\textbf{Student.} I want a phase shifter that is matched in both of its states and whose phase changes by a chosen step $\phi$. The proposal is a quarter-wave line with a switched susceptance at each end. What exactly are we assuming?

\textbf{Lecturer.} Five premises. The line is uniform and lossless, with real characteristic impedance $Z_c$. At the design angular frequency $\omega$ it is a quarter wavelength long, so its electrical length is $\theta=\pi/2$. The same shunt susceptance $B$ sits at both ends, and both ends switch together between two different values. The source and the load are resistances $Z_0$. The step satisfies $0<\phi<\pi$.

The time factor is $e^{j\omega t}$, so $B>0$ is capacitive and $B<0$ is inductive. Port 1 has voltage $V_1$ and current $I_1$ flowing in; port 2 has voltage $V_2$ and current $I_2$ flowing out into the load. The unknowns are $Z_c$ and the two values of $B$.

\textbf{Student.} Start with the bare line, please. I don't want a matrix that falls from the sky.

\textbf{Lecturer.} Put $x=0$ at the output end of the line and $x=-\ell$ at its input end, with $\theta=\beta\ell$ and $\beta$ the phase constant. A lossless line carries one wave in each direction:
\begin{equation}
V(x)=V_+e^{-j\beta x}+V_-e^{j\beta x},\qquad
Z_cI(x)=V_+e^{-j\beta x}-V_-e^{j\beta x}.
\end{equation}
At the output end, $V(0)=V_++V_-$ and $Z_cI(0)=V_+-V_-$. Set $x=-\ell$, write $e^{\pm j\theta}=\cos\theta\pm j\sin\theta$, and collect these two combinations:
\begin{align}
V(-\ell)&=V(0)\cos\theta+jZ_cI(0)\sin\theta,\\
I(-\ell)&=I(0)\cos\theta+\frac{j}{Z_c}V(0)\sin\theta .
\end{align}
For $\theta=\pi/2$ the cosines vanish:
\begin{equation}
V(-\ell)=jZ_cI(0),\qquad I(-\ell)=\frac{j}{Z_c}V(0).
\label{eq:quarter}
\end{equation}

\textbf{Student.} Now the susceptances. At each node the current differs on the two sides of the susceptance, but the voltage is the same?

\textbf{Lecturer.} Yes, because they are in shunt. At the output node the line supplies both the load and the susceptance, so $I(0)=I_2+jBV_2$. At the input node the susceptance takes its share first, so $I_1=I(-\ell)+jBV_1$. The first relation in \eqref{eq:quarter} becomes
\begin{equation}
V_1=jZ_c(I_2+jBV_2)=-BZ_cV_2+jZ_cI_2 .
\label{eq:v1}
\end{equation}
Insert this in the input-node current:
\begin{equation}
I_1=\frac{j}{Z_c}V_2+jBV_1
=j\left(\frac1{Z_c}-B^2Z_c\right)V_2-BZ_cI_2 .
\label{eq:i1}
\end{equation}

\textbf{Student.} There are three dimensional quantities in there. Can we get rid of some?

\textbf{Lecturer.} Define
\begin{equation}
z=\frac{Z_c}{Z_0}>0,\qquad b=BZ_0,
\end{equation}
so that $BZ_c=bz$. With the load connected, $I_2=V_2/Z_0$. Divide \eqref{eq:v1} by $V_2$, and multiply \eqref{eq:i1} by $Z_0/V_2$:
\begin{equation}
\frac{V_1}{V_2}=-bz+jz,\qquad
\frac{Z_0I_1}{V_2}=-bz+j\left(\frac1z-b^2z\right).
\label{eq:ratios}
\end{equation}
The division is allowed: if $V_2$ were zero, $I_2$ would be zero too, and then $V_1$ and $I_1$ would vanish, which means no excitation.

\textbf{Student.} How do I read reflection and transmission from these ratios?

\textbf{Lecturer.} Relative to $Z_0$, the incident voltage at port 1 is $(V_1+Z_0I_1)/2$ and the reflected voltage is $(V_1-Z_0I_1)/2$. Nothing comes back from the matched load, so the outgoing voltage at port 2 is $V_2$. Therefore
\begin{equation}
S_{11}=\frac{V_1-Z_0I_1}{V_1+Z_0I_1},\qquad
S_{21}=\frac{2V_2}{V_1+Z_0I_1}.
\label{eq:s}
\end{equation}
Perfect match means $V_1=Z_0I_1$. The real parts in \eqref{eq:ratios} already agree. Equality of the imaginary parts requires
\begin{equation}
z=\frac1z-b^2z
\quad\Longleftrightarrow\quad
z^2(1+b^2)=1 .
\label{eq:match}
\end{equation}
The circuit is its own mirror image, so the same condition matches port 2.

\textbf{Student.} I object to the symmetric pair $+B$ and $-B$. Switching a capacitor in and out would be simpler: one state has $B=0$, the other has $B>0$.

\textbf{Lecturer.} Test it against \eqref{eq:match}. The line does not change when the switches do, so both states share one $z$. If the states have normalized susceptances $b_1$ and $b_2$, matching both gives
\begin{equation}
1+b_1^2=\frac1{z^2}=1+b_2^2
\quad\Longrightarrow\quad b_2^2=b_1^2 .
\end{equation}
The two states must differ, hence $b_2=-b_1$. Your proposal has $b_1=0$, which forces $b_2=0$ and leaves no second state. With a quarter-wave line, equal and opposite susceptances follow from the demand for two perfect matches.

\textbf{Student.} Fine, the signs are forced. But match says nothing yet about phase.

\textbf{Lecturer.} With $V_1=Z_0I_1$, the transmission in \eqref{eq:s} reduces to $S_{21}=V_2/V_1$, so
\begin{equation}
\frac1{S_{21}}=z(-b+j).
\label{eq:inverse}
\end{equation}
Every real $b$ can be written as $b=\tan\delta$ with one angle $\delta$ between $-\pi/2$ and $\pi/2$. Then $1+b^2=1/\cos^2\delta$. Since $z$ and $\cos\delta$ are both positive, \eqref{eq:match} gives $z=\cos\delta$. Insert both in \eqref{eq:inverse}:
\begin{equation}
\frac1{S_{21}}=-\sin\delta+j\cos\delta=j\,e^{j\delta}
\quad\Longrightarrow\quad
S_{21}=e^{-j(\pi/2+\delta)} .
\label{eq:phase}
\end{equation}
The magnitude is one, as it must be for a matched lossless circuit. The phase lag is $\pi/2+\delta$.

\textbf{Student.} So the capacitive state lags more, and the inductive state lags less?

\textbf{Lecturer.} Yes. For $b>0$ the angle $\delta$ is positive and adds to the quarter-wave lag. For the opposite susceptance, $\delta$ changes sign while $\cos\delta$ stays the same. This is why one line serves both states. Let $\delta_0>0$ belong to the capacitive state. The difference of the two lags is
\begin{equation}
\phi=\left(\frac{\pi}{2}+\delta_0\right)-\left(\frac{\pi}{2}-\delta_0\right)=2\delta_0 .
\end{equation}
Thus $\delta_0=\phi/2$, and the design is
\begin{equation}
\boxed{\;Z_c=Z_0\cos\frac{\phi}{2},\qquad
B_\pm=\pm\frac{1}{Z_0}\tan\frac{\phi}{2}\;}
\label{eq:design}
\end{equation}

\textbf{Student.} Could a phase be off by a full turn? You took a difference of angles.

\textbf{Lecturer.} Both lags $\pi/2\pm\delta_0$ lie between $0$ and $\pi$, so their difference lies between $0$ and $\pi$ as well. That is the range we set for $\phi$, and within it $\delta_0=\phi/2$ is the one solution. At the lower end, $\phi\to0$ gives $Z_c\to Z_0$ and $B_\pm\to0$: a plain matched line. At the upper end, $\phi\to\pi$ sends $Z_c$ to zero and $|B_\pm|$ to infinity.

\textbf{Student.} Here is my real complaint. Two equal small reflections a quarter wave apart return with opposite signs and cancel. Why bother to change the line impedance at all?

\textbf{Lecturer.} Let us keep your line at $Z_c=Z_0$ and see what remains. Put $z=1$ in \eqref{eq:ratios} and use \eqref{eq:s}:
\begin{equation}
S_{11}=\frac{jb^2}{-2b+j(2-b^2)},\qquad
S_{21}=\frac{2}{-2b+j(2-b^2)} .
\end{equation}
The squared magnitude of the denominator is $4b^2+(2-b^2)^2=4+b^4$, so
\begin{equation}
|S_{11}|=\frac{b^2}{\sqrt{4+b^4}} .
\label{eq:residual}
\end{equation}
Your cancellation removes the term linear in $b$. A term in $b^2$ survives, and the factor $\cos(\phi/2)$ in the line impedance removes that as well.

\textbf{Student.} Does the phase step change too?

\textbf{Lecturer.} For $b^2<2$ the denominator of $S_{21}$ has a positive imaginary part. Its argument, which is the lag, equals $\pi/2+\arctan[2b/(2-b^2)]$. Reversing $b$ reverses the arctangent, so the step of the uncorrected line is
\begin{equation}
\phi_{\mathrm u}=2\arctan\frac{2|b|}{2-b^2}.
\label{eq:uncorrected}
\end{equation}
With $|b|=\tan(\phi/2)$, this differs from $\phi=2\arctan|b|$, because $2/(2-b^2)>1$ when $0<b^2<2$. The uncorrected step is therefore too large.

\textbf{Student.} I still need a circuit that changes the sign of its susceptance. And a silicon-on-insulator (SOI) transistor switch that is off may still have capacitance.

\textbf{Lecturer.} We can include that capacitance in a model. At each end, connect an inductor $L$ permanently from the node to ground. In parallel with it, connect a capacitor $C_s$ in series with the switch. Assume that these elements are lossless, that the closed switch is a short circuit, and that the open switch is a capacitance $C_{\mathrm{off}}$.

With the switch closed, the branch capacitance is $C_s$. With the switch open, it is the series combination
\begin{equation}
C_{\mathrm{lo}}=\frac{C_sC_{\mathrm{off}}}{C_s+C_{\mathrm{off}}}<C_s .
\label{eq:clo}
\end{equation}
Write $B=B_+$ for the positive value in \eqref{eq:design}. The two required susceptances are then
\begin{equation}
\omega C_s-\frac1{\omega L}=B,\qquad
\omega C_{\mathrm{lo}}-\frac1{\omega L}=-B .
\label{eq:states}
\end{equation}

\textbf{Student.} Two equations, two unknowns. Subtracting them removes the inductor.

\textbf{Lecturer.} Exactly. The difference, with \eqref{eq:clo}, gives
\begin{equation}
C_s-C_{\mathrm{lo}}=\frac{C_s^2}{C_s+C_{\mathrm{off}}}=\Delta C,
\qquad \Delta C=\frac{2B}{\omega}.
\end{equation}
Multiplying out yields $C_s^2-\Delta C\,C_s-\Delta C\,C_{\mathrm{off}}=0$. For $C_{\mathrm{off}}>0$ the product of the roots is negative, so there is one positive root:
\begin{equation}
C_s=\frac{\Delta C+\sqrt{\Delta C^2+4\,\Delta C\,C_{\mathrm{off}}}}{2}.
\label{eq:cs}
\end{equation}
Adding the two equations in \eqref{eq:states} removes $B$ and fixes the inductor:
\begin{equation}
L=\frac{2}{\omega^2(C_s+C_{\mathrm{lo}})} .
\label{eq:l}
\end{equation}

\textbf{Student.} So the off capacitance does not spoil the match?

\textbf{Lecturer.} Within this model it does not. It changes $C_s$ and $L$, but both states still present the required $\pm B$ at the design frequency. The line impedance in \eqref{eq:design} is untouched.

\textbf{Student.} Let us put in numbers, for a 11.25 degree SOI bit at 28 GHz.

\textbf{Lecturer.} Take an assumed reference resistance $Z_0=$ 50 $\Omega$ and an assumed off capacitance $C_{\mathrm{off}}=$ 10 fF. For the length of the line, assume a phase velocity $c/\sqrt{\varepsilon_{\mathrm{eff}}}$, where $c$ is the speed of light in vacuum and the assumed effective permittivity is $\varepsilon_{\mathrm{eff}}=$ 4. The results belong to this model circuit.

Half the step is 5.625 degrees. The design formulas \eqref{eq:design} give
\begin{equation}
Z_c=49.76\ \Omega,\qquad
B_\pm=\pm 1.97\ \mathrm{mS}.
\end{equation}
A quarter wavelength is $\ell=c/(4f\sqrt{\varepsilon_{\mathrm{eff}}})$ with $f=\omega/2\pi$, which is 1.34 mm.

\textbf{Student.} Then $\Delta C=2B/\omega$ is 22.4 fF. From \eqref{eq:cs} I get $C_s=$ 29.9 fF, and from \eqref{eq:clo} $C_{\mathrm{lo}}=$ 7.49 fF. Equation \eqref{eq:l} gives $L=$ 1.73 nH at each end.

\textbf{Lecturer.} Now send these element values back through the circuit. With the switches closed the lag is 95.625 degrees; with the switches open it is 84.375 degrees. The difference is 11.25 degrees, and the input impedance equals $Z_0$ in both states.

\textbf{Student.} And if I keep my line at $Z_c=Z_0$, with the same susceptances?

\textbf{Lecturer.} Equation \eqref{eq:residual} gives $|S_{11}|=$ 0.00485, a return loss of 46.3 dB, and \eqref{eq:uncorrected} gives a step of 11.304 degrees. Lowering the line impedance by 0.241 $\Omega$ removes both errors at the design frequency.

The reflection magnitude $|S_{11}|$ of your uncorrected line is plotted against the intended step $\phi$, with $Z_c=Z_0$ held fixed and $|b|=\tan(\phi/2)$ at the design frequency. It is barely above zero at our 11.25 degree bit, but it climbs ever more steeply for larger steps and reaches 0.447 at 90 degrees.

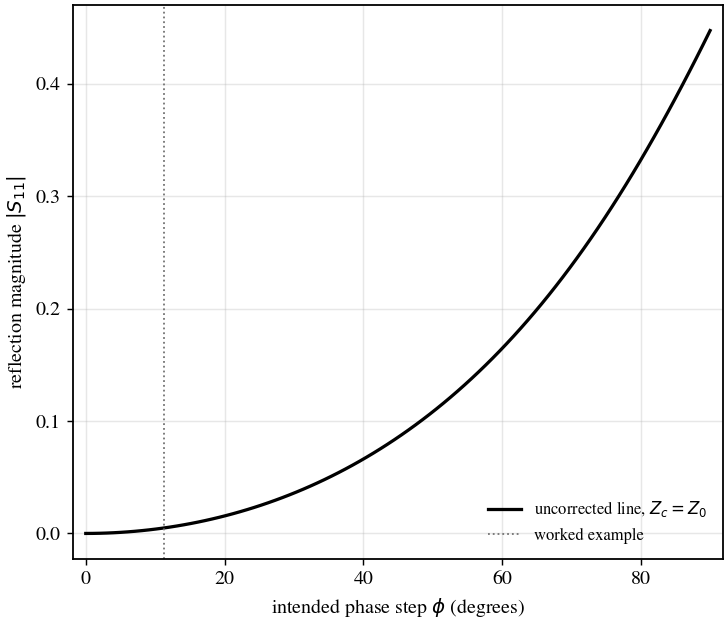

